\section{Funnel length from the mobility ratio}

An ionising particle that crosses a reverse-biased junction leaves a column of electron--hole pairs, part of it in the depletion region and part of it in the neutral semiconductor below. In Hu's model the drift charge collected from a dense column equals the charge generated over a definite length of track, the funnel length. For an n$^+$/p junction this length is
\begin{equation}
L=\left(1+\frac{\mu_n}{\mu_p}\right)\frac{W}{\cos\theta},
\label{eq:main}
\end{equation}
where $W$ is the depletion width, $\theta$ the angle between track and junction normal, and $\mu_n$, $\mu_p$ the electron and hole mobilities in the column. The derivation counts carriers: the holes that must leave the depletion region fix how long the drift lasts, and the mobility ratio fixes how many electrons enter from below in that time.

\subsection{Geometry, conventions and premises}

The metallurgical junction is the plane $x=0$. The n$^+$ drain occupies $x<0$, the p well $x>0$, and the depletion region $0<x<W$. The track is straight, and $s$ is the distance along it, measured from the junction into the well, so that $x=s\cos\theta$ with $0\le\theta<\pi/2$. The track therefore leaves the depletion region at
\begin{equation}
s=\ell,\qquad \ell=\frac{W}{\cos\theta}.
\label{eq:ell}
\end{equation}
It ends in the well at $s=R$. The elementary charge $q$ is positive, and fluxes are numbers of carriers per unit time.

The premises are these.
\begin{enumerate}
\item At $t=0$ the particle creates $\lambda_0$ pairs per unit length, uniformly over $0<s<R$. Pairs created inside the drain are not counted.
\item The carriers are described by their position $s$ alone. They do not recombine during the drift phase, and current crosses the plane $x=W$ only within the column.
\item From $s=\ell$ down to its lower end, the column is a plasma with equal numbers of electrons and holes per unit length. Its density is so high that the dopant holes inside it are left out of the count. Carriers move along the column by drift, and the ratio
\begin{equation}
b=\frac{\mu_n}{\mu_p}
\label{eq:b}
\end{equation}
has one value throughout this plasma and throughout the drift phase.
\item The drain accepts electrons and supplies no holes. The drain voltage is held constant.
\item The drift phase ends at the time $T$ at which the segment $0<s<\ell$ has lost all its mobile carriers and the electric field has returned to its form before the strike. Charge that arrives later by diffusion is not part of the result.
\item The plasma extends up to $s=\ell$ until $T$. This requires a sufficiently long track, and the condition on $R$ is derived below.
\end{enumerate}

The drain is positive with respect to the well, so the field along the column points towards increasing $s$. Holes drift down into the well, and electrons drift up to the drain.

\subsection{Depletion width}

Before the strike, let the well have uniform acceptor density $N_A$ and permittivity $\varepsilon$. The depletion region contains no mobile carriers, its edge is abrupt, and the depleted part of the n$^+$ drain is given zero width. Gauss's law then reads
\begin{equation}
\varepsilon\frac{dE_x}{dx}=-qN_A,\qquad E_x(W)=0,
\end{equation}
with the solution
\begin{equation}
E_x(x)=\frac{qN_A}{\varepsilon}(W-x),\qquad 0<x<W.
\end{equation}
The integral of the field across the region is the sum of the built-in potential $V_{\mathrm{bi}}$ and the reverse bias $V$:
\begin{equation}
V_{\mathrm{bi}}+V=\int_0^W E_x\,dx=\frac{qN_AW^2}{2\varepsilon}.
\end{equation}
Solving for the positive root gives
\begin{equation}
W=\sqrt{\frac{2\varepsilon\,(V_{\mathrm{bi}}+V)}{qN_A}}.
\label{eq:W}
\end{equation}

\subsection{Drift in the plasma below the depletion region}

Let $\lambda(s,t)$ be the number of electrons per unit length in the plasma. By premise 3 it is also the number of holes per unit length. Let $\Phi(s,t)\ge0$ be the hole flux towards increasing $s$. Both carriers see the same field and have the same density, so their drift fluxes are in the ratio of their mobilities. The electron flux towards decreasing $s$ is therefore $b\Phi$.

Without recombination, each species obeys a continuity equation. For holes,
\begin{equation}
\frac{\partial\lambda}{\partial t}+\frac{\partial\Phi}{\partial s}=0.
\label{eq:conth}
\end{equation}
For electrons the flux towards increasing $s$ is $-b\Phi$, hence
\begin{equation}
\frac{\partial\lambda}{\partial t}-b\,\frac{\partial\Phi}{\partial s}=0.
\label{eq:conte}
\end{equation}
Subtracting (\ref{eq:conte}) from (\ref{eq:conth}) gives
\begin{equation}
(1+b)\frac{\partial\Phi}{\partial s}=0.
\end{equation}
Since $1+b>0$, the flux does not depend on $s$. Equation (\ref{eq:conth}) then gives $\partial\lambda/\partial t=0$. Thus
\begin{equation}
\lambda(s,t)=\lambda_0,\qquad \Phi(s,t)=\Phi(t)
\label{eq:uniform}
\end{equation}
inside the plasma. Electrons that move up from a given element are replaced by electrons from below, and holes that move down are replaced by holes from above. Because the density in (\ref{eq:uniform}) has no gradient along $s$, a diffusion term along the column would vanish inside the plasma as well.

The drift speeds follow by dividing the fluxes by the density:
\begin{equation}
v_p(t)=\frac{\Phi(t)}{\lambda_0},\qquad v_n(t)=\frac{b\,\Phi(t)}{\lambda_0}.
\label{eq:speeds}
\end{equation}

\subsection{Hole balance of the depletion region}

Let $P(t)$ be the number of holes in the segment $0<s<\ell$. Immediately after the strike it is
\begin{equation}
P(0)=\lambda_0\ell.
\end{equation}
No holes enter from the drain, by premise 4. Holes leave through $s=\ell$ at the rate $\Phi(t)$, so
\begin{equation}
\frac{dP}{dt}=-\Phi(t).
\end{equation}
The drift phase ends with $P(T)=0$. Integration from $0$ to $T$ yields
\begin{equation}
\int_0^T\Phi(t)\,dt=\lambda_0\ell.
\label{eq:holes}
\end{equation}
The field inside the segment does not enter this balance. Neither its shape nor its change in time has to be known.

\subsection{Electron balance and collected charge}

Let $M(t)$ be the number of electrons in the same segment, and $J(t)$ the net electron flux from the segment into the drain. Electrons enter through $s=\ell$ at the rate $b\Phi(t)$. Therefore
\begin{equation}
\frac{dM}{dt}=b\,\Phi(t)-J(t),\qquad M(0)=\lambda_0\ell,\qquad M(T)=0.
\end{equation}
Integration over the drift phase gives
\begin{equation}
\int_0^TJ(t)\,dt=\lambda_0\ell+b\int_0^T\Phi(t)\,dt.
\end{equation}
With (\ref{eq:holes}) the remaining integral is $\lambda_0\ell$, and the number of collected electrons becomes
\begin{equation}
\int_0^TJ(t)\,dt=(1+b)\lambda_0\ell.
\label{eq:electrons}
\end{equation}
The magnitude of the collected charge is
\begin{equation}
Q=q\lambda_0L,\qquad L=(1+b)\ell.
\label{eq:Q}
\end{equation}
Inserting (\ref{eq:ell}) and (\ref{eq:b}) produces (\ref{eq:main}). The first term in the bracket counts electrons created in the depletion region; the second counts electrons drawn in from the plasma below.

An explicit pulse shows the cancellation of the time scale. Take
\begin{equation}
\Phi(t)=\frac{6\lambda_0\ell}{T^3}\,t(T-t),\qquad 0\le t\le T.
\end{equation}
Since $\int_0^T t(T-t)\,dt=T^3/6$, this pulse removes $\lambda_0\ell$ holes, as (\ref{eq:holes}) demands. It brings $b\lambda_0\ell$ electrons through $s=\ell$, whatever the value of $T$.

\subsection{Where the collected electrons were created}

Equation (\ref{eq:Q}) defines $L$ through a number of carriers. The speeds (\ref{eq:speeds}) show that $L$ is also the length of track on which the collected electrons were created. An electron created at $s_0>\ell$ moves as
\begin{equation}
s(t)=s_0-\int_0^t v_n(t')\,dt'
\end{equation}
while it is in the plasma. The largest displacement available during the drift phase is
\begin{equation}
\int_0^Tv_n(t)\,dt=\frac{b}{\lambda_0}\int_0^T\Phi(t)\,dt=b\ell.
\label{eq:shift}
\end{equation}
The electron reaches $s=\ell$ by the time $T$ if and only if $s_0\le\ell+b\ell=L$. All electrons that enter the depletion region are collected, because $M(T)=0$. The collected electrons are thus those created on $0<s<L$. Measured along the normal, this region has the depth
\begin{equation}
L\cos\theta=(1+b)W,
\end{equation}
which does not depend on the angle. The factor $1/\cos\theta$ in the charge expresses the longer path of an oblique track through the same depth.

\subsection{The lower end of the column}

The density of the remaining plasma stays at $\lambda_0$, so the electrons lost upwards must be taken from its lower end. Let this end be sharp and lie at $s_e(t)$, with $s_e(0)=R$. Below it the current is carried by the majority holes of the well. Electron conservation at the end gives
\begin{equation}
-\lambda_0\frac{ds_e}{dt}=b\,\Phi(t).
\end{equation}
Integrating and using (\ref{eq:holes}),
\begin{equation}
s_e(T)=R-b\ell.
\end{equation}
Premise 6 requires $s_e(T)\ge\ell$, which is the condition
\begin{equation}
R\ge(1+b)\ell=L.
\label{eq:R}
\end{equation}
The track must be at least as long as the funnel length.

The holes confirm that the receding end is consistent with current continuity. The plasma delivers the hole flux $\Phi$ to its end, and the shortening of the plasma releases a further $-\lambda_0\,ds_e/dt=b\Phi$ holes per unit time. The hole flux into the well below is the sum,
\begin{equation}
\Phi+b\Phi=(1+b)\Phi.
\end{equation}
Inside the plasma, holes moving down and electrons moving up carry the current $q\Phi+qb\Phi$ in the same direction. The two currents agree.

\subsection{Charge at the terminal}

The terminal current is the sum of conduction and displacement current. This total has zero divergence, so with no current leaving sideways it is the same through every plane $x=\mathrm{const}$. The creation of pairs adds no net charge, and by premise 5 the field at $T$ has its form before the strike. The displacement current therefore integrates to zero over the drift phase, and the terminal charge equals the conduction charge through any one plane.

At $x=0$ electrons alone cross, and (\ref{eq:electrons}) gives $Q=q(1+b)\lambda_0\ell$. At $x=W$ both species contribute:
\begin{equation}
Q=q\int_0^T\left[\Phi(t)+b\,\Phi(t)\right]dt=q(1+b)\lambda_0\ell.
\end{equation}
The two planes give the same charge, as they must.

\subsection{The p$^+$/n junction}

Now let a p$^+$ drain lie in an n well, with depletion width $W$ in the well and the corresponding premises. The drain is negative with respect to the well, so electrons move down and holes move up to the drain. Let $\Psi(t)$ be the electron flux down through $s=\ell$. The hole flux up through the same point is $\Psi/b$, because the fluxes are again in the ratio of the mobilities.

The drain supplies no electrons. Emptying the depletion region of its electrons requires
\begin{equation}
\int_0^T\Psi(t)\,dt=\lambda_0\ell.
\end{equation}
The number of holes collected by the drain is the initial number plus the number that enters:
\begin{equation}
\lambda_0\ell+\frac1b\int_0^T\Psi(t)\,dt
=\left(1+\frac1b\right)\lambda_0\ell.
\end{equation}
Hence
\begin{equation}
L_{\mathrm{p^+/n}}=\left(1+\frac{\mu_p}{\mu_n}\right)\frac{W}{\cos\theta}.
\end{equation}
For equal $W$, $\theta$ and mobilities in the two structures,
\begin{equation}
\frac{L_{\mathrm{n^+/p}}}{L_{\mathrm{p^+/n}}}
=\frac{1+b}{1+1/b}=b.
\end{equation}
If electrons are the more mobile carriers, the n$^+$/p junction has the longer funnel.

The mobility ratio $b$ is varied in the plot, with the funnel lengths of both junctions in units of the same fixed segment $\ell$. The n$^+$/p length rises linearly with $b$, while the p$^+$/n length falls towards $\ell$, the length of the depletion segment alone. The curves cross at $b=1$, where both funnels are $2\ell$ long.

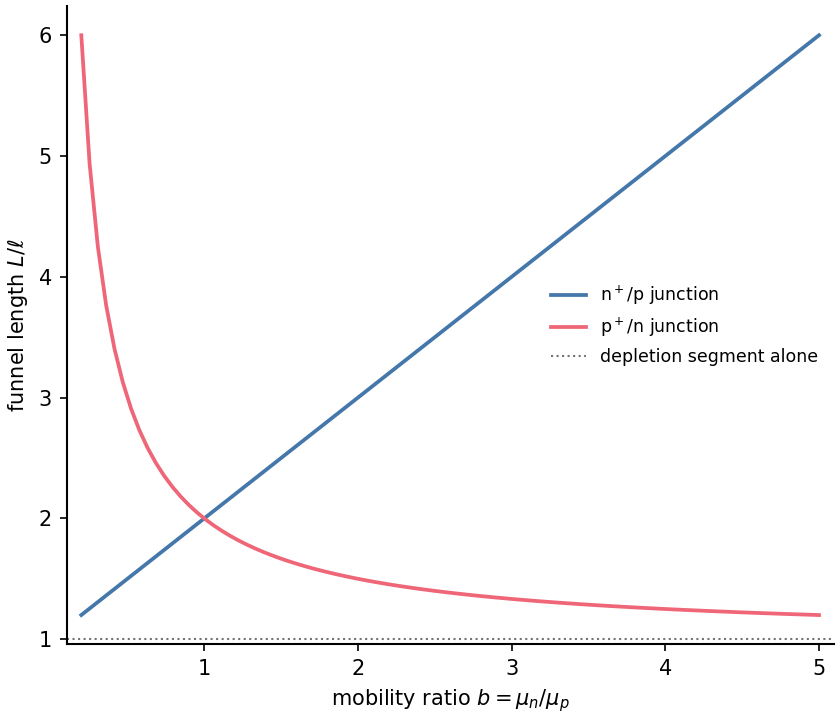

\subsection{Effect of the dopant holes}

The density premise can be relaxed to find the correction due to doping. Return to the n$^+$/p junction. Let the column have a cross-section that is uniform along $s$, and let its electron density be $n$. Quasi-neutrality in the p well gives the hole density $p=n+N_A$. With uniform $n$ and a common field along the column, the electron flux is uniform along $s$, so the number of electrons per unit length inside the plasma remains $\lambda_0$.

At $s=\ell$ the ratio of electron flux to hole flux is now
\begin{equation}
r=\frac{\mu_n n}{\mu_p p}=b\,\frac{n}{n+N_A}.
\end{equation}
The hole balance (\ref{eq:holes}) is unchanged, since it counts the holes that leave the depletion region regardless of the density below it. The electron balance becomes
\begin{equation}
\frac{Q}{q\lambda_0\ell}=1+\frac{1}{\lambda_0\ell}\int_0^Tr(t)\,\Phi(t)\,dt.
\end{equation}
Let $n_m$ be the smallest value of $n$ during the drift phase. The ratio $r$ increases with $n$ and stays below $b$. As $\Phi\ge0$,
\begin{equation}
1+b\,\frac{n_m}{n_m+N_A}\le\frac{Q}{q\lambda_0\ell}\le1+b.
\end{equation}
Relative to (\ref{eq:Q}), the charge is smaller by at most the fraction
\begin{equation}
\delta=1-\frac{1+b\,n_m/(n_m+N_A)}{1+b}
=\frac{b}{1+b}\,\frac{N_A}{n_m+N_A}.
\label{eq:delta}
\end{equation}
This fraction tends to zero as $n_m/N_A\to\infty$, which gives the dense-track premise its quantitative meaning.

\subsection{Numerical illustration: an n$^+$ SRAM drain}

Consider a model n$^+$ SRAM drain at 1 V in a grounded p well doped to 10¹⁷ cm$^{-3}$, struck at 45 degrees from the normal. The model has an assumed built-in potential of 0.9 V and an assumed relative permittivity of 12. Equation (\ref{eq:W}) gives a depletion width of 159 nm, and (\ref{eq:ell}) a track segment of 225 nm inside the depletion region.

The assumed mobilities in the column are 800 cm$^2$/(V\,s) for electrons and 300 cm$^2$/(V\,s) for holes, so that $b$ is 2.67. The funnel length is then
\begin{equation}
L=(1+b)\ell=823\ \mathrm{nm},
\end{equation}
and its depth along the normal is 582 nm. The track length, assumed to be 5000 nm, satisfies condition (\ref{eq:R}).

For an assumed generation of 40 pairs per nm, the depletion segment alone contains an electron charge of magnitude 1.44 × 10⁻¹⁵ C. The charge collected by drift is 5.28 × 10⁻¹⁵ C, larger by the factor $1+b$, which is 3.67.

The density premise is tested with an assumed largest column radius of 30 nm during the drift phase. The smallest pair density is then $n_m=\lambda_0/(\pi r_c^2)$ with $r_c$ this radius, or 1.41 × 10¹⁹ cm$^{-3}$. By (\ref{eq:delta}), the dopant holes lower the collected charge by at most 0.51 percent in this model.